Diffusive purge time of a wafer gap

1. The problem and its premises

Two neighbouring wafers in a hot-wall batch reactor are taken as parallel, coaxial discs of radius R, with their facing surfaces at z = 0 and z = h. The gap between them opens at its rim, r = R, into the annulus between the wafer edges and the tube wall. The gap holds nitrogen and a vapour that is to be removed. In cylindrical coordinates the concentration of the vapour is c(r, φ, z, t). We adopt four premises.

(a) Temperature and pressure are uniform and constant, and the nitrogen in the gap is at rest.

(b) The vapour is dilute and diffuses with a constant, isotropic coefficient D. The gas is a continuum: the distance over which a molecule keeps the memory of its velocity is small compared with h and R.

(c) The vapour does not react in the gas. The wafers do not adsorb, consume, release or transmit it.

(d) At t = 0 the gap has the uniform concentration c₀. The annulus is cleared at that instant and kept clear, so that c = 0 over the whole rim for t > 0.

The quantity sought is the residual fraction, the concentration averaged over the gap and divided by its initial value:

F(t) = (1/(πR²h c₀)) ∫ c dV.   (1)

We shall show that at late times

F(t) → A exp(−t/τ),   τ = R²/(5.783 D),   A = 0.692,   (2)

where the arrow means that the ratio of the two sides tends to one. Neither τ nor A depends on the spacing h. The first derivation expands the concentration field in decaying modes. The second follows a single molecule and finds the distribution of the time at which it leaves. Both use the reduced radius and time

ρ = r/R,   θ = Dt/R².

A prime on a function denotes its derivative with respect to its argument.

2. First derivation: modes of the concentration field

Reduction to one coordinate

By premises (a) and (b) the flux of vapour is −D∇c. With no reaction in the gas, conservation of the vapour gives

∂c/∂t = D [ (1/r) ∂/∂r (r ∂c/∂r) + (1/r²) ∂²c/∂φ² + ∂²c/∂z² ].   (3)

Premise (c) requires ∂c/∂z = 0 at z = 0 and at z = h. Let u(ρ, θ) be the average of c/c₀ over z and φ, and take the same average of (3). The angular term integrates to zero because c is periodic in φ. The axial term integrates to the difference between the values of ∂c/∂z on the two wafers, and both values vanish. What remains is

∂u/∂θ = (1/ρ) ∂/∂ρ (ρ ∂u/∂ρ),   (4)

with u(ρ, 0) = 1, with u(1, θ) = 0 for θ > 0, and with u bounded on the axis. The residual fraction becomes

F = 2 ∫₀¹ u ρ dρ.   (5)

The spacing appears nowhere in (4), in its conditions or in (5). Hence F is a function of θ that is the same for every h: the amount of vapour stored and the area through which it escapes are both proportional to h.

The modes

A product X(ρ) exp(−λθ) solves (4) and the rim condition if

(ρX′)′ + λρX = 0,   X(1) = 0,   (6)

with X regular at ρ = 0. Multiply by the complex conjugate of X and integrate by parts. The boundary terms vanish, leaving

λ ∫₀¹ |X|² ρ dρ = ∫₀¹ |X′|² ρ dρ.

The right side is positive, since a constant X that vanishes at the rim is zero everywhere. Thus λ is real and positive, and every mode decays. In the variable x = ρ√λ, equation (6) is Bessel's equation of order zero. Its solution regular on the axis is

J₀(x) = Σₖ (−1)ᵏ (x/2)²ᵏ/(k!)²,   k = 0, 1, 2, …   (7)

The rim condition makes √λ a zero of J₀. Writing the positive zeros as j₁ < j₂ < …, we have

λₙ = jₙ²,   Xₙ(ρ) = J₀(jₙρ).

Three integrals

For two different modes, equation (6) gives

(jₘ² − jₙ²) ρ Xₘ Xₙ = [ρ (Xₘ Xₙ′ − Xₙ Xₘ′)]′.

The bracket vanishes at both ends of the interval, so the modes are orthogonal with weight ρ:

∫₀¹ Xₘ Xₙ ρ dρ = 0 for m ≠ n.   (8)

The other two integrals follow from the Bessel relations J₀′ = −J₁ and (xJ₁)′ = xJ₀. The second relation, integrated from 0 to jₙ, gives

∫₀¹ Xₙ ρ dρ = J₁(jₙ)/jₙ.   (9)

The two relations together show that the derivative of x²(J₀² + J₁²)/2 is xJ₀². Integrating this from 0 to jₙ, where J₀ vanishes, gives

∫₀¹ Xₙ² ρ dρ = J₁(jₙ)²/2.   (10)

The expansion

By the Fourier–Bessel theorem the Xₙ are complete among the functions that are square-integrable with weight ρ on the interval from 0 to 1. We may therefore expand u in them at each instant. Multiplying (4) by ρXₙ and integrating twice by parts shows that the coefficient of Xₙ decays as exp(−jₙ²θ). Its initial value aₙ is the projection of u(ρ, 0) = 1 on Xₙ, which by (8) is the quotient of (9) and (10):

aₙ = 2/(jₙ J₁(jₙ)).

The field is then

u(ρ, θ) = Σₙ [2/(jₙ J₁(jₙ))] J₀(jₙρ) exp(−jₙ²θ),   n = 1, 2, …   (11)

Insert (11) in (5) and use (9) once more. Each term acquires the factor 2J₁(jₙ)/jₙ, the values of J₁ cancel, and

F = Σₙ Aₙ exp(−jₙ²θ),   Aₙ = 4/jₙ².   (12)

Solving J₀(jₙ) = 0 numerically gives the first three terms.

n = 1:   jₙ = 2.4048,   jₙ² = 5.783,   Aₙ = 0.6917
n = 2:   jₙ = 5.5201,   jₙ² = 30.47,   Aₙ = 0.1313
n = 3:   jₙ = 8.6537,   jₙ² = 74.89,   Aₙ = 0.0534

The late-time limit

Parseval's identity for the initial profile reads Σₙ aₙ² J₁(jₙ)²/2 = 1/2, which is the statement Σₙ Aₙ = 1. The weights Aₙ are positive, so those beyond the first add up to 1 − A₁. Each of them multiplies an exponential no larger than exp(−j₂²θ). Dividing their contribution by the first term, we obtain

0 < F/[A₁ exp(−j₁²θ)] − 1 ≤ ε(θ),

ε(θ) = [(1 − A₁)/A₁] exp[−(j₂² − j₁²)θ].   (13)

Since ε tends to zero, the first term gives the late-time form (2), with

τ = R²/(j₁²D),   A = A₁ = 4/j₁².   (14)

The bound also fixes the meaning of "late". At t = τ, where θ = 1/j₁², it equals 0.62 percent, and it decreases from then on.

The residual fraction F is plotted on a logarithmic scale against t/τ, in which form it is the same for every R, h and D. The first four terms of (12), which at t = 0 add up to 0.91 of the full value 1, lie between the straight line of the late-time form (2) and the upper bound given by (13). The higher modes make the early decay steeper, but by t = τ the three curves have practically merged.

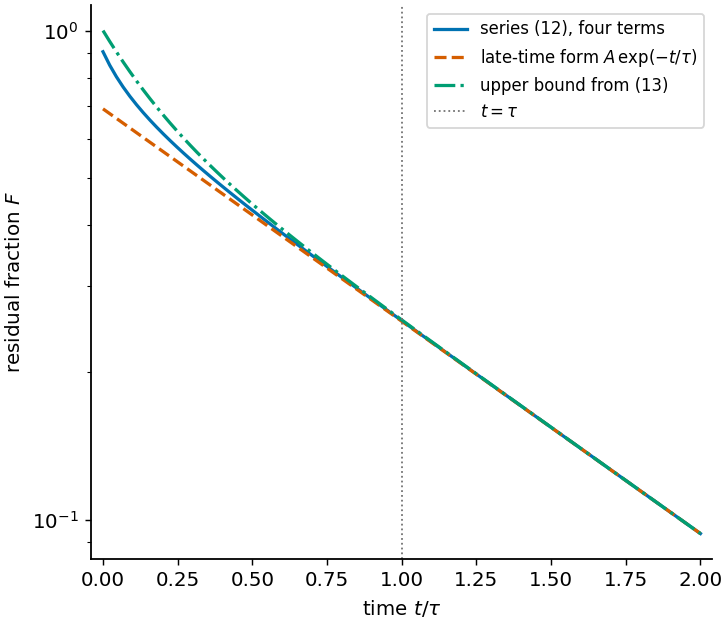

3. Second derivation: the exit time of one molecule

The random path

We now set the concentration field aside. By premises (a) and (b), a vapour molecule performs Brownian motion. In a short time δt its displacements δx, δy and δz are independent Gaussian variables, each with zero mean and variance 2Dδt, and they are independent of the earlier path. By premise (c), a wafer reflects the path. Reflection reverses the motion along z and leaves the motion along x and y unchanged. By premise (d), the molecule starts at a point distributed uniformly over the gap and is removed when it first reaches the rim.

Call the time of that first arrival tₑ, and put θₑ = Dtₑ/R². The event that defines it is x² + y² = R², which does not involve z. The exit time is therefore that of a free two-dimensional Brownian path from a disc, however often the molecule has struck the wafers on the way. Its distribution cannot depend on h.

A molecule is still in the gap at time t if tₑ > t. Adding the probabilities of this event over all the molecules and dividing by their number gives the expected residual fraction:

F = probability that θₑ > θ.   (15)

An equation for the exit time

For a molecule that starts at a given point, and for q > 0, define

w = ⟨exp(−qθₑ)⟩,

where the angle brackets denote the average over paths. Start at an interior point (x, y) and let a time δt pass. The probability of reaching the rim in this interval vanishes faster than any power of δt. Otherwise the molecule arrives at (x + δx, y + δy), and because its later steps are independent of the earlier ones, its remaining exit time is that of a molecule newly started there. To first order in δt,

w(x, y) = exp(−qDδt/R²) ⟨w(x + δx, y + δy)⟩.

Expand the last factor in a Taylor series. The averages of δx, δy and δxδy vanish, while those of δx² and δy² are 2Dδt. The factor is thus w + Dδt (∂²w/∂x² + ∂²w/∂y²), and the terms of order δt balance if

∂²w/∂x² + ∂²w/∂y² = (q/R²) w.

By rotational symmetry w depends on the starting point through ρ. A molecule that starts on the rim leaves at once. Hence

(ρw′)′ = qρw,   w(1) = 1,   (16)

and w, being the average of a number between 0 and 1, is bounded.

Try a series w = Σₖ bₖ ρ²ᵏ. Equating powers of ρ in (16) gives 4k² bₖ = q bₖ₋₁, so that bₖ = b₀ gₖ qᵏ with gₖ = 1/(4ᵏ (k!)²). Define

G(q) = Σₖ gₖ qᵏ = 1 + q/4 + q²/64 + …   (17)

The Wronskian of two solutions of the differential equation in (16) is proportional to 1/ρ, so a second solution diverges logarithmically on the axis and is excluded. The rim value fixes b₀, and

w(ρ) = G(qρ²)/G(q).   (18)

We need the average of w over a uniform starting point, W(q) = 2 ∫₀¹ w ρ dρ. Integrating (16) from the axis to the rim gives qW/2 = w′(1), and (18) gives w′(1) = 2qG′(q)/G(q). Therefore

W(q) = 4 G′(q)/G(q).   (19)

This is the Laplace transform of the probability density of θₑ. It is a logarithmic derivative, so it can be inverted once G has been written as a product.

Factorising G

The binomial coefficient (2k)!/(k!)² does not exceed 4ᵏ. It follows that gₖ ≤ 1/(2k)!, and so |G(q)| ≤ cosh √|q| for every complex q. Thus G is an entire function of order at most 1/2. Hadamard's factorisation theorem states that an entire function of order less than one, equal to 1 at the origin, is the product of the factors 1 − q/q₀ over its zeros q₀. Since G is not a polynomial, it has infinitely many zeros.

To locate them, let G(q₀) = 0 and put Y(ρ) = G(q₀ρ²). This function satisfies (ρY′)′ = q₀ρY, with Y(0) = 1 and Y(1) = 0. Multiplication by its complex conjugate and integration by parts give

q₀ ∫₀¹ |Y|² ρ dρ = −∫₀¹ |Y′|² ρ dρ,

so q₀ is real and negative. The zero is also simple. If G′(q₀) vanished, Y and Y′ would both be zero at ρ = 1, and the uniqueness theorem for a linear differential equation would make Y zero throughout, contrary to Y(0) = 1.

Write the zeros as −β₁, −β₂, …, with 0 < β₁ < β₂ < …. Then

G(q) = Πₙ (1 + q/βₙ),

and its logarithmic derivative turns (19) into

W(q) = Σₙ 4/(q + βₙ).   (20)

Each term is the Laplace transform of 4 exp(−βₙθ). All terms are positive, so sum and integral may be interchanged, and by the uniqueness of the Laplace transform the density of the exit time is Σₙ 4 exp(−βₙθ). According to (15), F is the integral of this density from θ to infinity:

F = Σₙ (4/βₙ) exp(−βₙθ).   (21)

The weights add up to W(0) = 4g₁ = 1. The terms beyond the first therefore total less than exp(−β₂θ), and at late times

F → (4/β₁) exp(−β₁Dt/R²).   (22)

Finding β₁ by arithmetic

The constant β₁ can be obtained from the coefficients gₖ without solving for a zero. Define the sums

Zₘ = Σₙ (1/βₙ)ᵐ,   m = 1, 2, …

For |q| < β₁, expanding each term of (20) as a geometric series gives

G′(q)/G(q) = Z₁ − Z₂q + Z₃q² − …

Multiply by the series (17) and compare equal powers of q. The result is Z₁ = g₁ and, for larger m,

Zₘ = g₁Zₘ₋₁ − g₂Zₘ₋₂ + … + (−1)ᵐ gₘ₋₁Z₁ − (−1)ᵐ m gₘ.   (23)

The first three sums are Z₁ = 1/4, Z₂ = 1/32 and Z₃ = 1/192.

Because Zₘ exceeds its own first term, β₁ is larger than (1/Zₘ)^(1/m). Because no 1/βₙ exceeds 1/β₁, and all but the first are smaller, Zₘ₊₁ is less than Zₘ/β₁. Together these give

(1/Zₘ)^(1/m) < β₁ < Zₘ/Zₘ₊₁.   (24)

As m grows, β₁ᵐZₘ tends to one, so both bounds converge to β₁. The recurrence (23) yields the following intervals.

m = 1:   4.0000 < β₁ < 8.0000
m = 2:   5.6569 < β₁ < 6.0000
m = 4:   5.7813 < β₁ < 5.7895
m = 6:   5.7831 < β₁ < 5.7834

The last line fixes β₁ = 5.783 and 4/β₁ = 0.692 to the figures shown. With these values (22) is the result (2).

The two derivations agree at every time as well as in the limit. Comparison of (7) with (17) shows that G(−x²) = J₀(x). Hence βₙ = jₙ², and the series (21) and (12) coincide term by term.

The sums also give the mean exit time. The mean of θₑ is the integral of F over θ, which by (21) is 4Z₂ = 1/8. The mean of tₑ is therefore R²/(8D), or 0.723 times τ.

4. Purge time, and a model of TEOS in nitrogen

Let the purge be required to reduce the residual fraction to a value f smaller than A. Solving the late-time form (2) for the time gives

t_f = τ ln(A/f).   (25)

Each further factor of ten in f adds τ ln 10 to t_f. The full series reaches f later than t_f, since its remaining terms are positive. By (13) the delay is at most τ ln(1 + ε), with ε evaluated at θ = Dt_f/R².

For a numerical case take tetraethyl orthosilicate (TEOS) vapour purged by nitrogen at 700 °C, that is T = 973.15 K, and at a pressure p = 100 Pa. The wafers have R = 150 mm and h = 5 mm. We represent the gases by a model mixture of rigid spheres that obeys premise (c), with masses m₁ = 208.3 amu for TEOS and m₂ = 28.0 amu for nitrogen, and with an assumed mean collision diameter d = 0.6 nm. The values that follow belong to this model.

We take D from the first Chapman–Enskog approximation for a dilute gas of rigid spheres,

D = [3k_BT/(8pd²)] √(k_BT/(2πμ)),   μ = m₁m₂/(m₁ + m₂),   (26)

where k_B is Boltzmann's constant and μ is the reduced mass. This gives D = 320 cm²/s. By (14) the time constant is τ = 0.122 s, and the mean exit time is 0.0880 s. Equation (25) gives these purge times.

f = 0.01:   t_f = 0.516 s
f = 0.0001:   t_f = 1.08 s
f = 0.000001:   t_f = 1.64 s

The bound on the delay is 7.6 × 10⁻¹⁰ s for the first line and is smaller for the others, because ε decreases with time. Combining (14) with (26) shows that, in this model, τ is proportional to pR²/T^(3/2). Halving the pressure halves every purge time, and doubling the wafer radius multiplies each by four, as long as premise (b) holds.

To give premise (b) a scale, we use Einstein's relation, by which the friction coefficient of a vapour molecule is k_BT/D. Its velocity then relaxes in a time tᵥ = m₁D/(k_BT), and we take ℓ = √(Dtᵥ) as the distance over which the velocity is remembered. The model has ℓ = 0.16 mm, which is 0.032 of the spacing.

5. What each route assumes

The mode expansion

The first route takes the vapour as a continuous field that obeys Fick's law with constant D, has no flux through the wafers and vanishes on the rim. It makes no statement about the paths of individual molecules. Its mathematical premises are that the field is smooth enough for t > 0 to permit the averaging and the integrations by parts, and that the Fourier–Bessel modes are complete. Completeness is used twice: to represent the initial profile, and, through Parseval's identity, to sum the weights in the bound (13).

The uniform filling enters this route through the coefficients aₙ and does not affect the rates jₙ². For any other square-integrable initial profile that is non-negative and not zero, the projection on X₁ is positive, because J₀(j₁ρ) is positive for ρ < 1. The late time constant is then still τ, while the amplitude depends on the profile. An initial profile proportional to X₁, for example, gives F = exp(−t/τ) when F is referred to the initial average. The value A = 0.692 thus rests on the uniform filling of premise (d).

The exit-time argument

The second route takes each molecule to move by independent Gaussian steps, a description that is applied to times long compared with tᵥ. It assumes that contact with a wafer neither delays the molecule, nor removes it, nor changes its motion in the plane. It also assumes that a molecule which reaches the rim does not return, which is the counterpart of c = 0 there. The F that it delivers is an expectation value over the paths and the uniformly distributed starting points.

Its mathematical premises are that w is twice continuously differentiable inside the disc, together with Hadamard's theorem and the uniqueness of the Laplace transform. It uses neither the completeness of the modes nor their orthogonality (8) nor their norm (10). The factor 4 in the amplitude comes from the logarithmic derivative (19), and the value of β₁ comes from the recurrence (23). The two routes meet the same radial differential operator, in (6) and in (16), but neither takes a result from the other.

The inert wafers

Both routes remove h by means of premise (c): the first when the axial term of (3) averages to zero, the second when reflection leaves the exit time unchanged. To see what this premise supplies, let each wafer instead consume the vapour with a flux kₛc, where kₛ is a constant surface rate coefficient.

The solution of (3) is then c₀ u(ρ, θ) ζ(z, t), where u is still (11) and ζ solves the one-dimensional diffusion equation across the gap, starting from ζ = 1. The slowest mode of ζ is cos[κ(z − h/2)] exp(−Dκ²t). The condition −D ∂c/∂z = kₛc at z = h, and its mirror image at z = 0, make κ the smallest positive root of

κ tan(κh/2) = kₛ/D.   (27)

The rates of the two factors add, so the late decay rate is 1/τ + Dκ². As kₛh/D tends to zero, the tangent may be replaced by its argument, and the added rate becomes 2kₛ/h, which depends on the spacing. The added rate equals 1/τ when κ = j₁/R, that is, when

kₛ = (j₁D/R) tan(j₁h/(2R)),

provided j₁h/R < π. For the model of section 4 this is kₛ = 2.1 cm/s. The time constant (14) is recovered when kₛ is small compared with this value.

The sudden clearing

Both routes also take the rim concentration to fall to zero at t = 0. Let it fall instead as c₀ exp(−t/tₐ), with a clearing time tₐ of the annulus. This decline is a succession of small downward steps, the one at time s having the relative size exp(−s/tₐ) ds/tₐ. Equation (3) is linear, so by time t each step has lowered the gap average by its own size multiplied by 1 − F(t − s). Subtracting all these contributions from one gives the residual fraction

Fₐ(t) = exp(−t/tₐ) + (1/tₐ) ∫₀ᵗ F(t − s) exp(−s/tₐ) ds.   (28)

For tₐ ≠ τ, the first term of (12) contributes to the second term of (28) the amount

Aτ [exp(−t/τ) − exp(−t/tₐ)]/(τ − tₐ).

If tₐ < τ, the part in exp(−t/τ) outlasts the part in exp(−t/tₐ) and, by (13), the contribution of all the higher modes. Then

Fₐ(t) → [A/(1 − tₐ/τ)] exp(−t/τ).   (29)

The time constant is unchanged and the amplitude is raised. If tₐ > τ, equation (28) shows that Fₐ is at least exp(−t/tₐ), so the gap empties more slowly than (2) at late times. The sudden clearing of premise (d) is therefore the limit tₐ/τ → 0. The time constant R²/(j₁²D) holds for any tₐ < τ, and the amplitude 4/j₁² is reached in that limit.